# Reaction order and apparent activation energy in silicon growth from silane

A silicon film grows from silane while hydrogen, left behind by the same silane, blocks surface sites. Two quantities describe the response of the growth rate: its order in silane and its apparent activation energy. The derivation below shows that both are fixed by the hydrogen coverage, so that one determines the other once two microscopic energies are given.

Cover the text below each **Predict** prompt, write down your answer, and then continue.

## 1. Premises and conventions

The surface has $N$ adsorption sites per unit area. A fraction $\theta$ carries one hydrogen atom each, and the fraction $1-\theta$ is vacant. The premises are these.

1. **Arrival.** Silane molecules of mass $M$ strike the surface with flux $F$ (molecules per area and time). The gas at the surface has partial pressure $p$ and the surface temperature $T$, so kinetic theory of an ideal gas gives
$$F=\frac{p}{\sqrt{2\pi M k_BT}} .$$
2. **Two-site adsorption.** A molecule needs two neighbouring vacant sites. Hydrogen is distributed at random, so both sites are vacant with probability $(1-\theta)^2$. On such a pair the molecule reacts with probability
$$s=s_0\,e^{-E_s/k_BT}.$$
3. **Fast decomposition.** Each adsorbed molecule soon becomes one film atom and four adsorbed hydrogen atoms. Its intermediate fragments occupy a negligible share of the sites by assumption, and their decomposition adds no further coverage factor to the rate. The new silicon atom leaves $N$ unchanged.
4. **First-order desorption.** Each adsorbed hydrogen atom is removed with rate constant
$$k_d=\nu\,e^{-E_d/k_BT}.$$
Hydrogen leaves as H$_2$ and does not return.
5. **Steady state.** The coverage is constant in time. All silicon comes from silane adsorption at the surface, and none is etched away.

The quantities $s_0$, $\nu$, $N$, $E_s$ and $E_d$ do not depend on temperature. Let $r$ be the number of silicon atoms added per area and time. The order in silane and the apparent activation energy are defined by
$$m=\left(\frac{\partial\ln r}{\partial\ln p}\right)_T,\qquad E_{\rm app}=-\frac{d\ln r}{dy},\qquad y=\frac{1}{k_BT}.$$
The second definition needs a statement of what is held fixed while the temperature changes. Section 5 holds $F$ fixed, and Section 6 holds $p$ fixed.

## 2. Two expressions for one growth rate

**Predict:** one silane molecule brings four hydrogen atoms. How is the growth rate related to the rate at which hydrogen atoms leave?

Premises 1 to 3 give the growth rate from the supply side:
$$r=F s(1-\theta)^2 .$$

The number of hydrogen atoms per area is $N\theta$. It rises by four for each adsorbed molecule and falls through desorption:
$$N\frac{d\theta}{dt}=4Fs(1-\theta)^2-Nk_d\theta .$$

In steady state the left side is zero. Hence
$$4Fs(1-\theta)^2=Nk_d\theta ,$$
and the growth rate can also be written from the removal side:
$$r=\frac{Nk_d\theta}{4}.$$

The factor is 4 because $k_d$ counts atoms. The rate of H$_2$ release is $Nk_d\theta/2$, which is two molecules for each silicon atom, as the stoichiometry SiH$_4\to$ Si + 2H$_2$ requires.

Now collect the parameters in one dimensionless ratio of supply to removal:
$$u=\frac{4Fs}{Nk_d},\qquad u(1-\theta)^2=\theta .$$

## 3. Solving for the coverage

**Predict:** the balance is quadratic in $\theta$. Which of its roots is a coverage?

Expanding the square gives
$$u\theta^2-(1+2u)\theta+u=0 .$$
The discriminant is $(1+2u)^2-4u^2=1+4u$. With $w=\sqrt{1+4u}$, the roots are
$$\theta=\frac{1+2u\pm w}{2u}.$$

Since $u=(w^2-1)/4$, we have $2u=(w^2-1)/2$ and $1+2u=(w^2+1)/2$. The root with the minus sign becomes
$$\theta=\frac{w^2+1-2w}{w^2-1}=\frac{(w-1)^2}{(w-1)(w+1)}=\frac{w-1}{w+1}.$$

For $u>0$ we have $w>1$, so this root lies between 0 and 1. The product of the two roots is $u/u=1$, so the other root exceeds 1 and is not a coverage. The steady state is therefore unique.

## 4. The order in silane

**Predict:** if the silane pressure rises by one percent, does the growth rate rise by one percent, by more or by less?

Take the logarithm of the balance:
$$\ln u+2\ln(1-\theta)=\ln\theta .$$
Its differential is
$$d\ln u=\frac{d\theta}{\theta}+\frac{2\,d\theta}{1-\theta}
=\frac{1+\theta}{1-\theta}\,d\ln\theta ,$$
where the last step uses $d\theta=\theta\,d\ln\theta$. Inverting it gives
$$d\ln\theta=\frac{1-\theta}{1+\theta}\,d\ln u .$$

At fixed temperature, $s$, $k_d$ and $N$ are constant and $F$ is proportional to $p$. Thus $d\ln u=d\ln p$. The removal-side expression gives $d\ln r=d\ln\theta$ under the same condition. The order is therefore
$$\boxed{m=\frac{1-\theta}{1+\theta}}$$

For $0<\theta<1$ this lies between 0 and 1. A one-percent rise in pressure raises the growth rate by less than one percent, because the added silane also raises the hydrogen coverage.

Inserting $\theta=(w-1)/(w+1)$ gives a second form:
$$m=\frac{2/(w+1)}{2w/(w+1)}=\frac1w=\frac{1}{\sqrt{1+4u}} .$$
When $u\to0$, the order tends to 1 and the coverage to 0. When $u\to\infty$, the order tends to 0 and the coverage to 1.

## 5. The apparent activation energy at fixed flux

**Predict:** the rate responds to a change in supply with weight $m$. With what weight does it respond to a change in the desorption constant?

Let $F$, $s$ and $k_d$ all vary. From $r=Nk_d\theta/4$,
$$d\ln r=d\ln k_d+d\ln\theta=d\ln k_d+m\,d\ln u .$$
From the definition of $u$,
$$d\ln u=d\ln F+d\ln s-d\ln k_d .$$
Substitution gives the central relation
$$d\ln r=m\,(d\ln F+d\ln s)+(1-m)\,d\ln k_d .$$

The two weights add up to one. This also follows from a scaling argument: if $F$ and $k_d$ are both doubled, $u$ and $\theta$ stay the same and $r$ doubles.

The premises on $s$ and $k_d$ give
$$d\ln s=-E_s\,dy,\qquad d\ln k_d=-E_d\,dy .$$
At fixed flux $d\ln F=0$, so
$$d\ln r=-\left[mE_s+(1-m)E_d\right]dy ,$$
and the definition of the apparent activation energy yields
$$\boxed{E_{\rm app}=mE_s+(1-m)E_d}$$

In terms of the coverage, $1-m=2\theta/(1+\theta)$, and therefore
$$E_{\rm app}=\frac{(1-\theta)E_s+2\theta E_d}{1+\theta}.$$

The factor 2 in front of $\theta E_d$ comes from the two sites needed for adsorption. Order and energy are now linked without reference to the coverage. A plot of $E_{\rm app}$ against $m$ is a straight line that runs from $E_d$ at $m=0$ to $E_s$ at $m=1$.

## 6. The correction at fixed pressure

**Predict:** heating at fixed pressure lowers the flux. Does this raise or lower the apparent activation energy?

With $k_BT=1/y$, the flux is
$$F=p\sqrt{\frac{y}{2\pi M}} .$$
At fixed $p$ its logarithmic differential is
$$d\ln F=\frac{dy}{2y}=\frac{k_BT}{2}\,dy .$$
Inserting this into the central relation gives
$$E_{\rm app}^{(p)}=m\left(E_s-\frac{k_BT}{2}\right)+(1-m)E_d
=E_{\rm app}-\frac{m\,k_BT}{2}.$$

The flux term lowers the apparent energy. Its magnitude is at most $k_BT/2$, since $m\le1$. Neglecting the temperature dependence of the flux means dropping this term, and the boxed energy of Section 5 then serves at fixed pressure too. The illustration evaluates the term so that its size can be compared with the rest.

## 7. How the energy changes along an Arrhenius plot

**Predict:** at fixed flux, is the plot of $\ln r$ against $y$ straight?

The order depends on temperature through $u$. Differentiating $m=(1+4u)^{-1/2}$ gives
$$\frac{dm}{d\ln u}=-2u\,(1+4u)^{-3/2}=-2u\,m^3 .$$
Since $4u=1/m^2-1$, this equals
$$\frac{dm}{d\ln u}=-\frac{m(1-m^2)}{2}.$$
At fixed flux, $d\ln u/dy=-(E_s-E_d)$. With $E_{\rm app}=E_d+m(E_s-E_d)$, the chain rule gives
$$\frac{dE_{\rm app}}{dy}=(E_s-E_d)\frac{dm}{d\ln u}\frac{d\ln u}{dy}
=\frac{(E_s-E_d)^2\,m(1-m^2)}{2}.$$

For $0<m<1$ and $E_s\ne E_d$ the right side is positive. The apparent energy thus falls as temperature rises, and $\ln r$ is a concave function of $y$. A value of $E_{\rm app}$ belongs to one temperature and one flux, as does the value of $m$ paired with it.

## 8. What a low coverage implies

**Predict:** if few sites hold hydrogen, may the desorption energy be left out of $E_{\rm app}$?

The derivative $dm/d\theta=-2/(1+\theta)^2$ is negative. An upper bound on the coverage is therefore a lower bound on the order. For $\theta$ below 0.05, the order lies above 0.905, and the weight $1-m$ of desorption lies below 0.0952.

A small weight can still multiply a large energy. For positive $E_s$ and $E_d$, the desorption part of $E_{\rm app}$ exceeds the sticking part when
$$2\theta E_d>(1-\theta)E_s .$$
Solving for the coverage gives
$$\theta>\theta_*=\frac{E_s}{E_s+2E_d}.$$
If $E_d$ is much larger than $E_s$, this threshold is much smaller than one. The rate may then be nearly proportional to the silane pressure while its temperature dependence comes mostly from hydrogen desorption.

## 9. Numerical illustration

Consider a model silicon film grown at 750 °C, which is 1023.15 K, with a silane partial pressure of 1 Pa. The molecular mass of silane is taken as 32.12 amu. The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| site density $N$ | 7 × 10¹⁴ cm⁻² |
| sticking prefactor $s_0$ | 0.03 |
| sticking energy $E_s$ | 0.12 eV |
| desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| desorption energy $E_d$ | 2.0 eV |
| atomic density of the film $n$ | 5 × 10²² cm⁻³ |

The results below are those of this model.

**Step 1: supply and removal.** The flux is $F=$ 1.45 × 10¹⁸ cm⁻² s⁻¹. The sticking probability on a vacant pair is $s=$ 0.00769, and the desorption constant is $k_d=$ 1410 s⁻¹. Their combination is $u=4Fs/(Nk_d)=$ 0.0454.

**Step 2: coverage.** With $w=\sqrt{1+4u}=$ 1.087, the coverage is
$\theta=(w-1)/(w+1)=$ 0.0417. It lies below 0.05, as the setting requires.

**Predict:** use this coverage to estimate the order before reading on.

**Step 3: order.** The result is $m=(1-\theta)/(1+\theta)=$ 0.920. The remaining weight is $1-m=$ 0.0800.

**Step 4: growth rate.** The removal-side expression gives $r=Nk_d\theta/4=$ 1.03 × 10¹⁶ cm⁻² s⁻¹. Division by the atomic density gives a thickness growth rate $r/n$ of 2.05 nm/s.

**Step 5: apparent activation energy.** The two contributions are

- sticking: $mE_s=$ 0.110 eV;
- desorption: $(1-m)E_d=$ 0.160 eV.

Their sum is $E_{\rm app}=$ **0.270 eV** at fixed flux. The desorption part is the larger one, in agreement with Section 8: the threshold coverage is $\theta_*=$ 0.0291, and the actual coverage lies above it.

Hydrogen coverage $\theta$ is varied in the plot, which shows the two contributions and their sum at fixed flux, with $E_s=$ 0.12 eV and $E_d=$ 2.0 eV held fixed. The sticking part falls only slightly, while the desorption part climbs steeply from zero and overtakes it at $\theta_*$. The model's coverage lies to the right of this crossing, although few sites hold hydrogen.

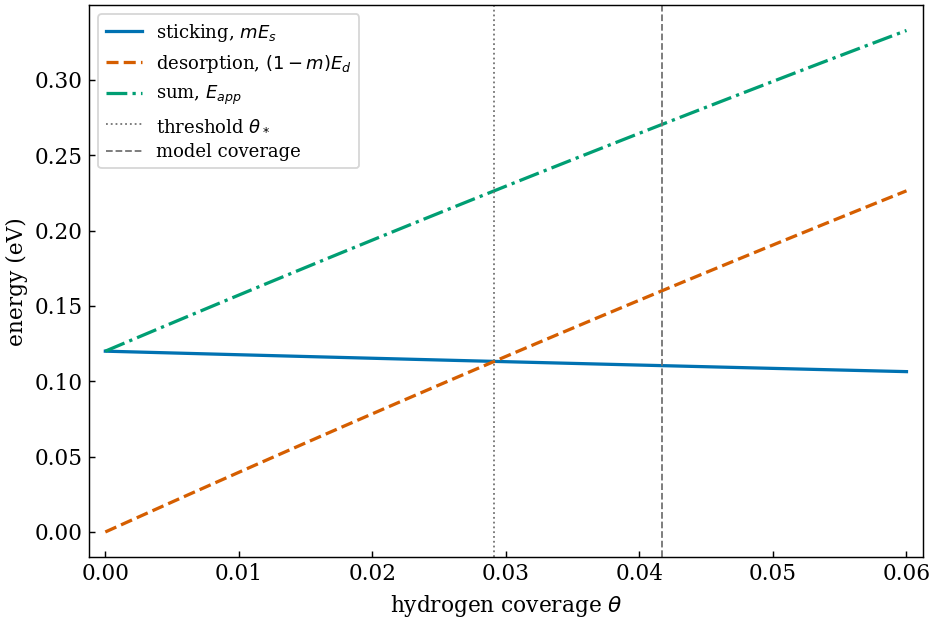

**Step 6: size of the flux term.** At fixed pressure, the term $mk_BT/2=$ 0.0406 eV is subtracted. This gives $E_{\rm app}^{(p)}=$ 0.230 eV. Neglecting the temperature dependence of the flux therefore changes the fixed-pressure energy by 18 percent in this model. An Arrhenius slope taken at fixed pressure should here be compared with the corrected value.

**Step 7: an independent check.** Solve the site balance anew at pressures 0.1 percent above and below the chosen one. The logarithmic slope of the growth rate is 0.920, which reproduces the order. Then solve it at temperatures 0.1 percent above and below the chosen one, with the pressure fixed. The Arrhenius slope gives 0.230 eV, which reproduces $E_{\rm app}^{(p)}$.

At this low coverage, the model's growth rate follows the silane pressure with an order of 0.920, while hydrogen desorption supplies 59 percent of the fixed-flux apparent activation energy.